# Selecting the surface field of a thick semiconductor

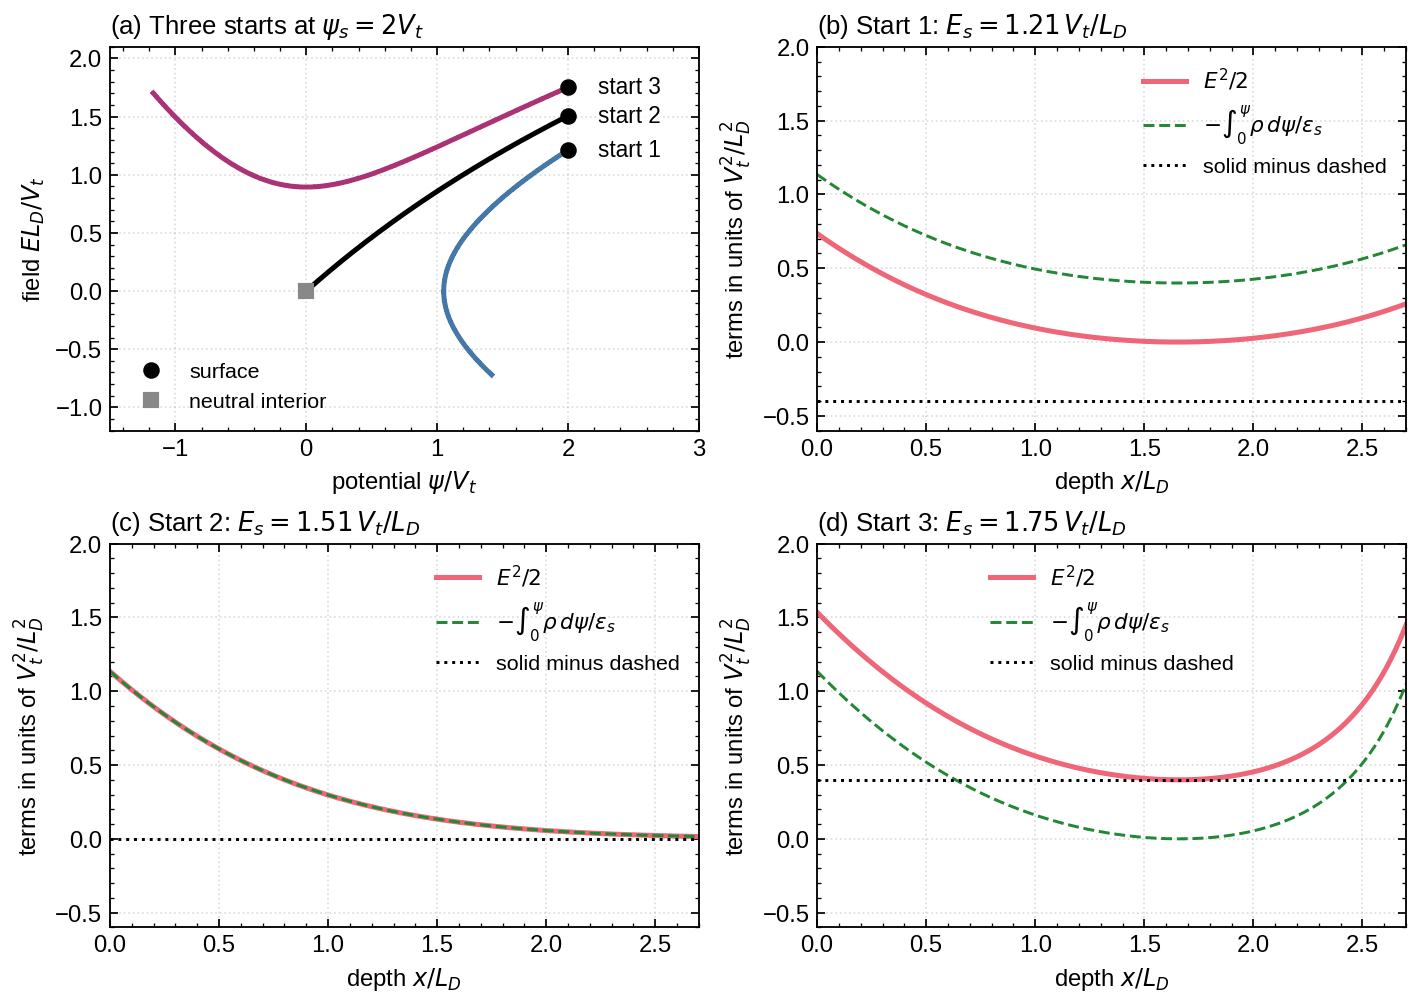

**Figure 1.** Numerical solutions of the Poisson–Boltzmann equation for a uniformly doped p-type body with electrons neglected. (a) Field $E$ against potential $\psi$ for three surface fields $E_s$ at the same surface potential $\psi_s$; depth $x$ increases along each path away from its black dot. (b–d) The two terms of the first integral and their difference. $V_t$: thermal voltage; $L_D$: Debye length; $\rho$: charge density; $\varepsilon_s$: permittivity.

Poisson's equation accepts any surface field, but a thick body accepts only one. Multiplying the equation by $d\psi/dx$ and integrating shows that

$$C=\frac{E^2}{2}+\frac{1}{\varepsilon_s}\int_0^{\psi}\rho\,d\psi$$

is independent of depth, as the flat dotted lines in Fig. 1b–d show. In the neutral interior both terms vanish, so a path can end there only if $C=0$. The sign of $C$ determines how the other paths miss. For start 1 the field reaches zero while the potential is still positive, and the path turns back. For start 3 the potential reaches zero first, with a field $\sqrt{2C}$ remaining: the dotted level in Fig. 1d therefore predicts the lowest point of the magenta path in Fig. 1a. Such solutions could describe thin bodies with other conditions at the back surface.

The same bookkeeping tests linear screening, $E_s=\psi_s/L_D$, which would put the surface field at $2V_t/L_D$, above all three starts. In units of $V_t^2/L_D^2$, its field term is $2^2/2=2.0$, whereas the dashed curves begin near 1.1. The resulting $C\approx0.9$ is more than twice that of start 3, so this path would also overshoot the neutral state. The required field is lower because a positive potential depletes holes: once few remain, the negative charge density can scarcely grow beyond that of the fixed acceptors. Linear screening is recovered near the grey square, where the black curve approaches unit slope.